# Where reduced silver collects: a length criterion for filament growth direction

The direction in which a filament grows in an electrochemical metallisation cell depends here on one comparison: how far a metal ion drifts before it is reduced, against how thick the film is. I derive the drift result first, turn it into a criterion, and then put diffusion back in to see which way it moves the answer.

## Premises and conventions

I put the anode at $x=0$ and the cathode at $x=L$. The anode is positive by a voltage $V>0$, so the field and the ion drift both point towards $+x$. My premises are these.

1. The problem is one-dimensional, and the field is uniform, $E=V/L$. The injected ions are dilute enough that their space charge leaves this field unchanged.
2. The ions carry one elementary charge $q$ and drift at speed $v=\mu E$, with a constant mobility $\mu$. Diffusion is left out until the section that restores it.
3. The anode injects a constant flux $J_0$ of ions, counted per area and time.
4. Inside the film each ion is reduced with a constant probability per time $1/\tau$. Each reduction consumes one electron, supplied from the cathode.
5. A reduced atom stays where it formed and is not oxidised again.
6. Every ion that reaches the cathode is discharged on its surface.
7. The deposit is still so small that it changes neither $E$, $\mu$ nor $\tau$.

I also need a definition of growth direction, because the model predicts where metal collects and not the shape of a filament. I divide the cell at its midplane $x=L/2$ and count the metal on the cathode surface as part of the cathode side. If more than half of the metal collects on the cathode side, I call the growth cathode-side and take the filament to extend towards the anode. If more than half collects on the anode side, I call it anode-side, with the opposite direction.

## Steady ion balance

Let $n(x)$ be the density of ions that are still unreduced. Their flux is $J(x)=v\,n(x)$. In a slice between $x$ and $x+dx$, the steady state requires that the flux entering equals the flux leaving plus the ions reduced inside:

$$
J(x)=J(x+dx)+\frac{n(x)}{\tau}\,dx .
$$

Dividing by $dx$ and letting $dx\to0$ gives

$$
\frac{dJ}{dx}=-\frac{n}{\tau}=-\frac{J}{v\tau}.
$$

The last step used $n=J/v$. The combination $v\tau$ is a length, which I call the reduction length:

$$
\lambda=v\tau=\mu E\tau=\frac{\mu V\tau}{L}.
$$

Since $\lambda$ does not depend on $x$, the equation integrates at once. With $J(0)=J_0$,

$$
J(x)=J_0\,e^{-x/\lambda},\qquad n(x)=\frac{J_0}{v}\,e^{-x/\lambda}.
$$

The deposition rate per volume is $g=n/\tau$, so

$$
g(x)=\frac{J_0}{\lambda}\,e^{-x/\lambda}.
$$

This is the exponential decay from the anode. The fraction of injected ions that reaches the cathode is

$$
f=\frac{J(L)}{J_0}=e^{-L/\lambda}=\exp\!\left(-\frac{L}{\mu E\tau}\right).
$$

## Two checks on the count

First I check that no ions are lost. The film receives

$$
\int_0^L g\,dx=J_0\left(1-e^{-L/\lambda}\right),
$$

and the cathode surface receives $J_0e^{-L/\lambda}$. The sum is $J_0$, as it must be.

The second check follows a single ion. It crosses the film in the transit time

$$
t_L=\frac{L}{v}=\frac{L^2}{\mu V}.
$$

A constant reduction probability per time gives a survival probability $e^{-t/\tau}$ after a time $t$. Setting $t=t_L$ gives $f=e^{-t_L/\tau}$. This agrees with the balance result, since $t_L/\tau=L/(v\tau)=L/\lambda$.

The same picture tells me when the steady profile is in place. If injection starts at $t=0$, the ions found at $x$ at time $t$ left the anode at $t-x/v$. The profile is therefore already steady for $x<vt$ and empty beyond that front. From $t=t_L$ onwards the whole film is steady.

Charge balance shows what the electrons do. I take no electrons to leave through the anode, so the electron flux at $x$, directed towards the anode, must supply all reductions between the anode and $x$:

$$
J_e(x)=\int_0^x g\,dx'=J_0\left(1-e^{-x/\lambda}\right).
$$

Ions moving to the right and electrons moving to the left carry electric current in the same direction. The total current density is $q(J+J_e)=qJ_0$ at every $x$, which is what a steady state without charge accumulation requires. At the cathode contact, a fraction $1-f$ of the current enters the film as electrons, and the fraction $f$ discharges arriving ions.

## Why the exponential alone does not reverse the growth

The profile $g(x)$ falls with $x$ for every finite $\lambda$. To see what this means for the two sides, I leave the cathode surface out for a moment and compare the two halves of the film:

$$
\frac{\int_0^{L/2}g\,dx}{\int_{L/2}^{L}g\,dx}
=\frac{1-e^{-L/2\lambda}}{e^{-L/2\lambda}-e^{-L/\lambda}}
=e^{L/2\lambda}>1 .
$$

The second equality follows by taking the factor $e^{-L/2\lambda}$ out of the denominator. Within the film, the anode half thus receives more metal whatever the value of $\lambda$. A large reduction length makes the profile flatter, but it does not turn it round. Under these premises the reversal comes from the ions discharged on the cathode surface, so that term has to be in the criterion.

## The criterion

All metal deposited beyond a plane $x$, including that on the cathode, comes from ions that crossed this plane unreduced. Its share of the total is therefore

$$
S(x)=\frac{J(x)}{J_0}=e^{-x/\lambda}.
$$

At the midplane this becomes

$$
S(L/2)=e^{-L/2\lambda}=\sqrt f .
$$

Cathode-side growth means $S(L/2)>\tfrac12$. Taking logarithms, and then squaring the share to express the result through $f$, I get the equivalent conditions

$$
\boxed{\;\lambda>\frac{L}{2\ln2}\quad\Longleftrightarrow\quad f=e^{-L/\lambda}>\frac14\;}
$$

The reversed inequalities give anode-side growth, and equality puts half of the metal on each side. The fraction reaching the cathode does separate the two directions, with its dividing value at one quarter.

A stronger condition is that the cathode surface alone collects more than half of the metal. That requires $f>\tfrac12$, or $\lambda>L/\ln2$, which is twice the reduction length needed for cathode-side growth.

## Voltage and thickness

The reduction length contains the field, and at fixed voltage the field contains the thickness. Inserting $\lambda=\mu V\tau/L$ gives

$$
\frac{L}{\lambda}=\frac{L^2}{\mu\tau V}.
$$

The condition $L/\lambda<2\ln2$ then becomes a threshold voltage at fixed thickness,

$$
V>V_c=\frac{L^2}{2\mu\tau\ln2},
$$

or a largest thickness at fixed voltage,

$$
L<L_c=\sqrt{2\mu\tau V\ln2}.
$$

Doubling the thickness raises $V_c$ fourfold. One factor of two comes from the longer path, the other from the weaker field at the same voltage. For the cathode surface alone to collect the majority, the voltage must exceed $V_s=L^2/(\mu\tau\ln2)=2V_c$.

## Diffusion restored

I now drop the neglect of diffusion and keep the other premises. The flux is

$$
J=vn-D\frac{dn}{dx},
$$

and the balance $dJ/dx=-n/\tau$ still holds. At the cathode I impose fast discharge, $n(L)=0$. At the anode the net injected flux is still $J_0$. For dilute ions close to local thermal equilibrium, the Einstein relation gives $D=\mu k_BT/q$.

With $u=x/L$, inserting the flux into the balance and multiplying by $L/v$ gives

$$
\delta\,\frac{d^2n}{du^2}-\frac{dn}{du}-s\,n=0,
\qquad s=\frac{L}{\lambda},\qquad \delta=\frac{D}{vL}=\frac{k_BT}{qV}.
$$

Here $\lambda$ keeps its meaning $\mu E\tau$. A trial solution $e^{ru}$ requires $\delta r^2-r-s=0$. The roots are $r=P$ and $r=-K$, where

$$
w=\sqrt{1+4\delta s},\qquad P=\frac{w+1}{2\delta},\qquad K=\frac{w-1}{2\delta}=\frac{2s}{w+1}.
$$

The combination that vanishes at $u=1$ is

$$
n\propto e^{K(1-u)}-e^{-P(1-u)},
$$

which is positive for $u<1$. In these variables $J/v=n-\delta\,dn/du$. Using $\delta(P-K)=1$, I find

$$
J\propto P\,e^{K(1-u)}+K\,e^{-P(1-u)} .
$$

The argument that metal beyond a plane comes from the net flux through it does not depend on how the ions move. The share beyond $u$ is now

$$
S_D(u)=\frac{P\,e^{K(1-u)}+K\,e^{-P(1-u)}}{P\,e^{K}+K\,e^{-P}} .
$$

To compare it with the drift result, I subtract $e^{-Ku}$ times the denominator from the numerator. The terms in $P$ cancel, leaving

$$
K e^{-P}\left(e^{Pu}-e^{-Ku}\right)>0\qquad(u>0).
$$

Hence $S_D(u)>e^{-Ku}$. Since $w>1$, the expression $K=2s/(w+1)$ also gives $K<s$. Together,

$$
S_D(u)>e^{-Ku}>e^{-su}\qquad(0<u\le1).
$$

With these boundary conditions, diffusion increases the share beyond every plane inside the film and the share on the cathode itself. If the drift criterion gives cathode-side growth, the drift–diffusion model gives it too. The converse does not follow: a film just below the drift threshold can still have its majority on the cathode side.

## Numerical illustration: Ag⁺ in a model GeS₂ film

I take a model of a fast-conducting GeS₂ film containing mobile Ag⁺, with thickness $L=$ 50 nm, voltage $V=$ 0.5 V and temperature $T=$ 300 K. The ion mobility $\mu=$ 10⁻⁵ cm²/(V s) and the reduction time $\tau=$ 10⁻⁵ s are assumed parameters, so the results below belong to this model.

The field is 1.00 × 10⁷ V/m and the drift speed is 0.0100 m/s. An ion crosses the film in 5.00 × 10⁻⁶ s. The reduction length is

$\lambda=\mu E\tau=$ 100 nm,

which gives $L/\lambda=$ 0.500. The drift model then yields:

| Quantity | Value |
|---|---|
| Fraction reaching the cathode, $f$ | 0.607 |
| Share on the cathode side, $\sqrt f$ | 0.779 |
| Threshold voltage, $V_c$ | 0.180 V |
| Voltage for a majority on the cathode surface, $V_s$ | 0.361 V |
| Largest thickness at the applied voltage, $L_c$ | 83.3 nm |

The fraction $f$ exceeds one quarter, so the growth is cathode-side and the filament is taken to extend towards the anode. It also exceeds one half, so most of the silver is discharged on the cathode surface itself.

For the diffusion check, $\delta=k_BT/(qV)=$ 0.0517. The cathode-side share becomes 0.784 and the fraction reaching the cathode becomes 0.629. Both lie above their drift values, as the inequality requires. Solving $S_D(1/2)=\tfrac12$ for the voltage, with $\mu$, $\tau$, $L$ and $T$ unchanged, gives 0.144 V, which is below the drift threshold $V_c$. At the applied voltage both models assign this film to cathode-side growth.

At what voltage does the majority of the silver pass to the cathode side, and how far does diffusion move that point? The cathode-side share is plotted against $V$ for both models, with $L=$ 50 nm, $T=$ 300 K, $\mu=$ 10⁻⁵ cm²/(V s) and $\tau=$ 10⁻⁵ s held fixed. The curve with diffusion lies above the drift curve and reaches one half at 0.144 V instead of 0.180 V, while towards the highest voltages shown the two nearly coincide.

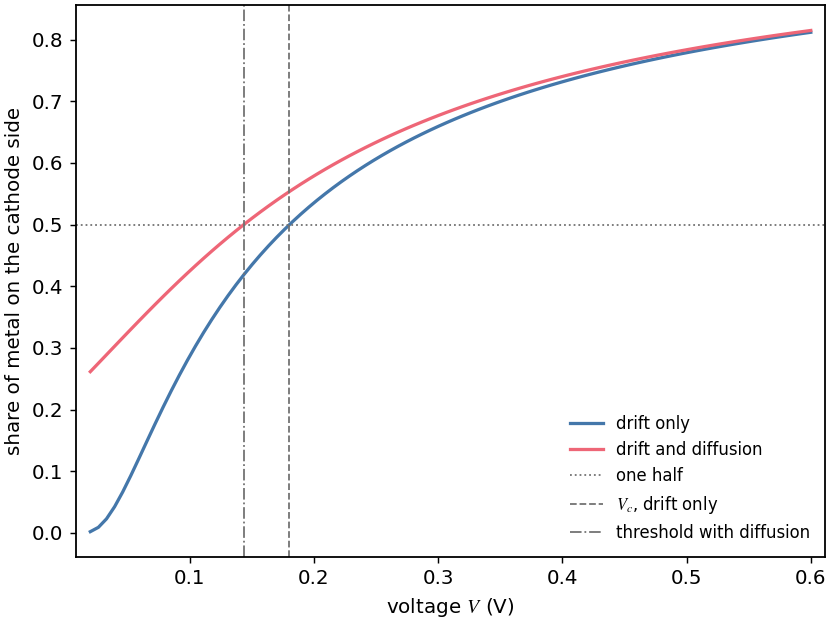

